Question

How does the mosaic spread enter the integrated reflection of a crystal plate?

Kinematic theory gives me Q/(2μ) for the integrated reflection of a thick plate in symmetric Bragg geometry, whatever the spread of its mosaic blocks. If I squeeze that fixed area into a narrow enough rocking curve, the peak reflectivity exceeds 1. What replaces the formula, in reflection and in transmission, and what follows for an abraded LiF 200 X-ray analyser?

Answer

The kinematic formula ignores the effect of the reflection on the beams themselves: it depletes the incident beam and sends part of the reflected beam back. The resulting loss of reflected power is called secondary extinction. The problems below treat it under these premises.

• A collimated, monochromatic beam of wavelength λ excites one reflection, of Bragg angle θ. The reflection and its opposite have structure factors of equal modulus.

• The plate is laterally unbounded and filled with small perfect blocks. Each block scatters kinematically and takes a small fraction of the beam (no primary extinction). Different blocks add in power, without interference.

• The tilts of the blocks in the scattering plane have a normalised distribution W. It is broad compared with the rocking curve of one block, and narrow enough that geometric factors are constant across it and angular integrals may run from −∞ to ∞.

• All processes other than this reflection attenuate the power with a linear coefficient μ > 0.

Angles are in radians unless stated otherwise, and Δ is the rotation of the plate from the Bragg setting. The reflectivity R(Δ) is reflected power divided by incident power, and the integrated reflection is ρ = ∫R dΔ.

Problem 1. The reflecting power per unit path

Show that the blocks reflect a fraction σ = QW(Δ) of a beam per unit path length, and find Q.

Solution. A block of N cells, each of volume V, has the differential cross-section

rₑ² C² |F|² |Σ exp(iq·rₙ)|².

Here rₑ is the classical electron radius, F the structure factor of the cell in electron units, q the scattering vector and rₙ the cell positions. The beam is polarised either perpendicular to the scattering plane (C = 1) or in it (C = cos 2θ).

Integrate the squared sum over one reciprocal cell, of volume (2π)³/V. The cross terms vanish and the N diagonal terms give N(2π)³/V. For large N this weight is concentrated at the reciprocal lattice point.

With k = 2π/λ, a solid angle dΩ covers an area k² dΩ of the Ewald sphere. A rotation dΔ moves the reciprocal lattice point by 2k sin θ dΔ, and the component of that motion normal to the sphere carries a factor cos θ. Hence d³q = k³ sin 2θ dΩ dΔ. The cross-section integrated over Ω and Δ is therefore Qv, where v = NV is the block volume and

Q = rₑ² C² |F|² λ³/(V² sin 2θ).   (1)

Since W is broad compared with the curve of one block, the cross-section averaged over tilts is QvW(Δ). There are 1/v blocks per unit volume, so σ = QW(Δ). Both Q and σ are inverse lengths.

Problem 2. The transfer equations

Find the equations for the incident power P₀ and the reflected power P₁ at depth z in a plate of thickness t, in the two symmetric geometries.

Solution. In the symmetric Laue case the reflecting planes are normal to the surface, and both beams travel inward at the angle θ to the surface normal. Put ℓ = z/cos θ. In the symmetric Bragg case the planes are parallel to the surface, and the reflected beam travels outward. Put ℓ = z/sin θ. In either case both beams cover a path dℓ in crossing a slice dz.

A reflected ray meets blocks of the same tilt at the Bragg angle from the other side of the planes, so the same σ governs the transfer in both directions. In the slice each beam loses the fraction (μ + σ)dℓ and gains σ dℓ times the power of the other. This gives the Darwin transfer equations

dP₀/dℓ = −(μ + σ)P₀ + σP₁,
±dP₁/dℓ = σP₀ − (μ + σ)P₁,   (2)

with the upper sign for Laue and the lower for Bragg geometry. Adding them gives d(P₀ ± P₁)/dℓ = −μ(P₀ + P₁): the net inward flow of power decreases through μ, while σ redistributes it.

Problem 3. The Laue plate

Solve (2) with P₀ = 1 and P₁ = 0 at the entrance face.

Solution. With the upper sign, the sum and the difference decouple:

P₀ + P₁ = exp(−μℓ),
P₀ − P₁ = exp[−(μ + 2σ)ℓ].

At the exit face ℓ = t′ = t/cos θ, and half the difference of these two expressions is

R = ½ exp(−μt′)[1 − exp(−2σt′)].   (3)

Thus R < ½. For large σt′ the two beams share the surviving power equally.

Problem 4. The Bragg plate

Find R for a layer of thickness t lying on a backing of reflectivity B. Then treat a free plate (B = 0) and a thick plate, and say how thick is thick.

Solution. Write A = μ + σ and L = t/sin θ. With the lower sign, (2) reads dP/dℓ = MP for the column P = (P₀, P₁), where the matrix M has the rows (−A, σ) and (−σ, A). Its square is κ² times the unit matrix, with

κ = √(A² − σ²) = √(μ(μ + 2σ)).

It follows that exp(−ML) = cosh κL − (M/κ) sinh κL. At the back of the layer P is proportional to (1, B). Applying exp(−ML) carries it to the front face, where up to a common factor

P₀ = cosh κL + [(A − σB)/κ] sinh κL,
P₁ = B cosh κL + [(σ − AB)/κ] sinh κL.

With T = tanh κL, their ratio is

R = [κB + (σ − AB)T]/[κ + (A − σB)T].   (4)

For a free plate this becomes

R = σ/(μ + σ + κ coth κL),   (5)

and as L → ∞,

R∞ = σ/(μ + σ + √(μ(μ + 2σ))).   (6)

The denominator exceeds σ, so R∞ < 1 however narrow the mosaic is. For σ ≪ μ it reduces to σ/(2μ), whose integral over Δ is the kinematic Q/(2μ).

For the thickness, insert coth κL = 1 + 2/[exp(2κL) − 1] in (5). Since 2κ ≤ A + κ and κ ≥ μ,

1 ≥ R/R∞ ≥ 1 − exp(−2κL) ≥ 1 − exp(−2μL).

A free plate therefore comes within a fraction ε of R∞ at every Δ once

t ≥ (sin θ/(2μ)) ln(1/ε).   (7)

Problem 5. The integrated reflection to first order

Take the Gaussian W(Δ) = exp[−Δ²/(2η²)]/(√(2π) η), of standard deviation η. Find the first extinction correction to ρ for the thick Bragg plate and for the Laue plate.

Solution. Put x = σ/μ. Then (6) becomes

R∞ = x/(1 + x + √(1 + 2x)) = [1 + x − √(1 + 2x)]/x = x/2 − x²/2 + 5x³/8 − …,

a series that converges for x < 1/2. Integrating it term by term requires

∫W dΔ = 1,
∫W² dΔ = g = 1/(2√π η),
∫W³ dΔ = 2g²/√3.

Define y = gQ/μ. The peak value of x is x₀ = √2 y, so for y < 1/(2√2)

ρ = (Q/(2μ))[1 − y + (5/(2√3))y² − …].   (8)

To first order 1 − y equals 1/(1 + y), which gives

ρ ≈ ρ₁ = Q/(2(μ + gQ)), with g = 1/(2√π η).   (9)

Comparison with (8) shows that the leading term of ρ − ρ₁ is (Q/(2μ))(5/(2√3) − 1)y².

For the Laue plate, expanding (3) gives R = exp(−μt′)(σt′ − σ²t′² + …). To first order in gQt′,

ρ ≈ Qt′ exp(−μt′)(1 − gQt′) ≈ Qt′ exp[−(μ + gQ)t′].   (10)

In both geometries the first-order effect of secondary extinction is to replace μ by μ + gQ in the kinematic result.

Problem 6. The thick Bragg plate beyond first order

Bound ρ for any y, find how it depends on η, and find the full width w of the rocking curve at half maximum.

Solution. Integrating (6) without expansion gives

ρ = (Q/μ) ∫W dΔ/(1 + x + √(1 + 2x)).   (11)

Because 1 ≤ √(1 + 2x) ≤ 1 + x, the denominator lies between 2 and 2(1 + x). Regard W as a probability density, under which the mean of x is y. The function 1/(1 + x) is convex, so by Jensen's inequality its mean is at least 1/(1 + y). Hence

Q/(2(μ + gQ)) ≤ ρ ≤ Q/(2μ).   (12)

The first-order formula is thus a lower bound at every y.

Now substitute Δ = ηu in (11). The weight W dΔ no longer contains η, while x at fixed u is proportional to 1/η. So ρ rises steadily with η and tends to Q/(2μ).

Solving (6) for x gives x = 2R/(1 − R)², which increases with R between 0 and 1. The peak reflectivity R₀, reached at x₀, therefore falls as η rises. At half maximum x = R₀/(1 − R₀/2)². Setting this equal to x₀ exp[−w²/(8η²)], with x₀ = 2R₀/(1 − R₀)², gives

w = 2η √(2 ln[(2 − R₀)²/(2(1 − R₀)²)]).   (13)

As R₀ → 0 this tends to the width 2η√(2 ln 2) of W itself. For R₀ > 0 it is larger, so extinction broadens the curve as well as lowering it.

Problem 7. An abraded LiF 200 analyser

LiF has the rock-salt structure with a = 4.028 Å (compiled room-temperature value, listed in "Compression behavior of lithium fluoride", NSF PAR). Use the 200 reflection at λ = 1.54 Å with C = 1. For a model of the analyser, assume |F| = 30 for the cubic cell, thermal motion included, and assume μ = 30 cm⁻¹. Apart from the spacing and the Bragg angle, the results belong to this model.

(a) Find Q, the kinematic ρ, and the thickness that satisfies (7) for ε = 0.01.

(b) Compare thick Bragg plates with the assumed spreads η = 0.5, 2.0 and 10.0 mrad.

(c) Evaluate a Laue plate with the middle spread and t′ = 1/μ.

(d) Model abrasion as a surface layer with the middle spread and an assumed thickness of 50 μm, lying on a thick crystal with the narrowest spread and the same mean orientation. What does the layer change?

Solution. (a) The spacing is d = a/2 = 2.014 Å, and λ = 2d sin θ gives θ = 22.48°. With V = a³, equation (1) gives Q = 0.0865 cm⁻¹. The kinematic value is Q/(2μ) = 1.44 mrad, and (7) is satisfied for t ≥ 293 μm.

(b) Take R₀ from (6), w from (13), ρ from numerical integration of (11), and ρ₁ from (9).

η = 0.5 mrad: y = 1.63, R₀ = 0.406, w = 1.60 mrad, ρ = 0.658 mrad, ρ₁ = 0.549 mrad

η = 2.0 mrad: y = 0.407, R₀ = 0.189, w = 5.41 mrad, ρ = 1.06 mrad, ρ₁ = 1.02 mrad

η = 10.0 mrad: y = 0.0813, R₀ = 0.0517, w = 24.4 mrad, ρ = 1.336 mrad, ρ₁ = 1.333 mrad

The last case lies within the range of convergence of (8), and the first two lie outside it. All three obey (12), with ρ₁ falling short of ρ by 17 %, 3.5 % and 0.25 % respectively.

The integrated reflection of a thick Bragg plate rises steadily with the mosaic spread and stays between the two bounds (12), approaching the kinematic 1.44 mrad only for a broad mosaic. The plot shows ρ from (11) and ρ₁ from (9) against η on a logarithmic axis, with Q = 0.0865 cm⁻¹ and μ = 30 cm⁻¹ held fixed and the three assumed spreads marked.

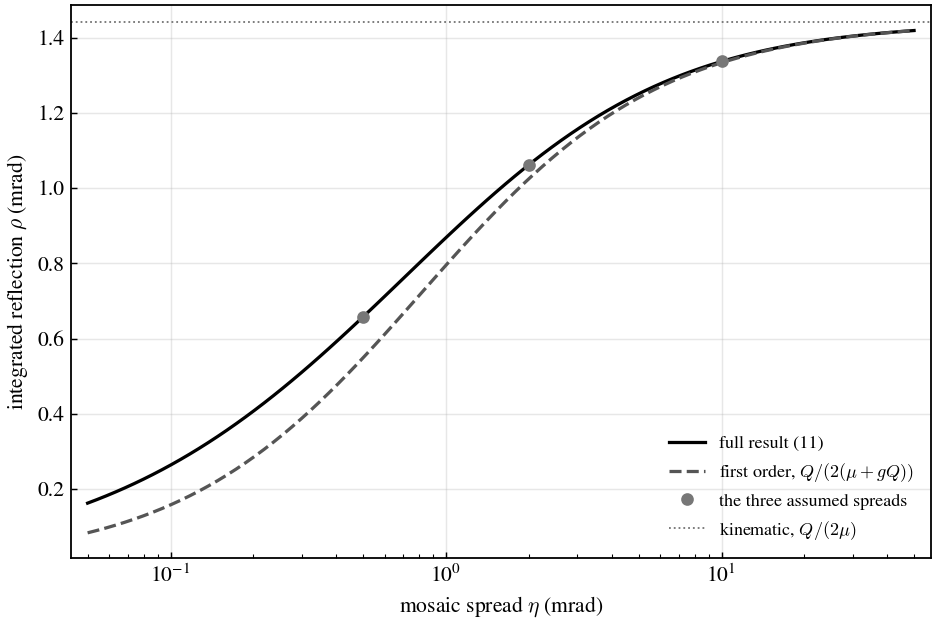

The narrowest spread shows the contradiction raised in the question. Its kinematic peak x₀/2 would be 1.15, above 1, and the transfer equations replace that by 0.406.

(c) The choice t′ = 1/μ maximises the kinematic expression Qt′ exp(−μt′) and corresponds to t = 308 μm. Integrating (3) gives ρ = 0.737 mrad, against 0.706 mrad from the exponential form of (10). This is less than the 1.06 mrad of the thick Bragg plate with the same spread.

(d) At each Δ, use (4) with the σ of the surface layer, and take for B the reflectivity (6) of the crystal beneath. Numerical integration gives ρ = 0.899 mrad, which lies between the values for thick plates of the two spreads. The peak reflectivity is 0.260, and solving for the half-maximum points gives a width of 2.42 mrad.

By Bragg's law a relative change δλ/λ shifts the Bragg angle by tan θ δλ/λ. With Q and μ held constant across the band, a fixed analyser in a collimated beam therefore passes a relative bandwidth w cot θ. This is 0.00387 without the layer and 0.00584 with it.

In this model abrasion raises the integrated reflection by a factor of 1.37, from 46 % to 62 % of the kinematic limit. It also lowers the peak reflectivity from 0.406 to 0.260 and widens the passband by a factor of 1.51.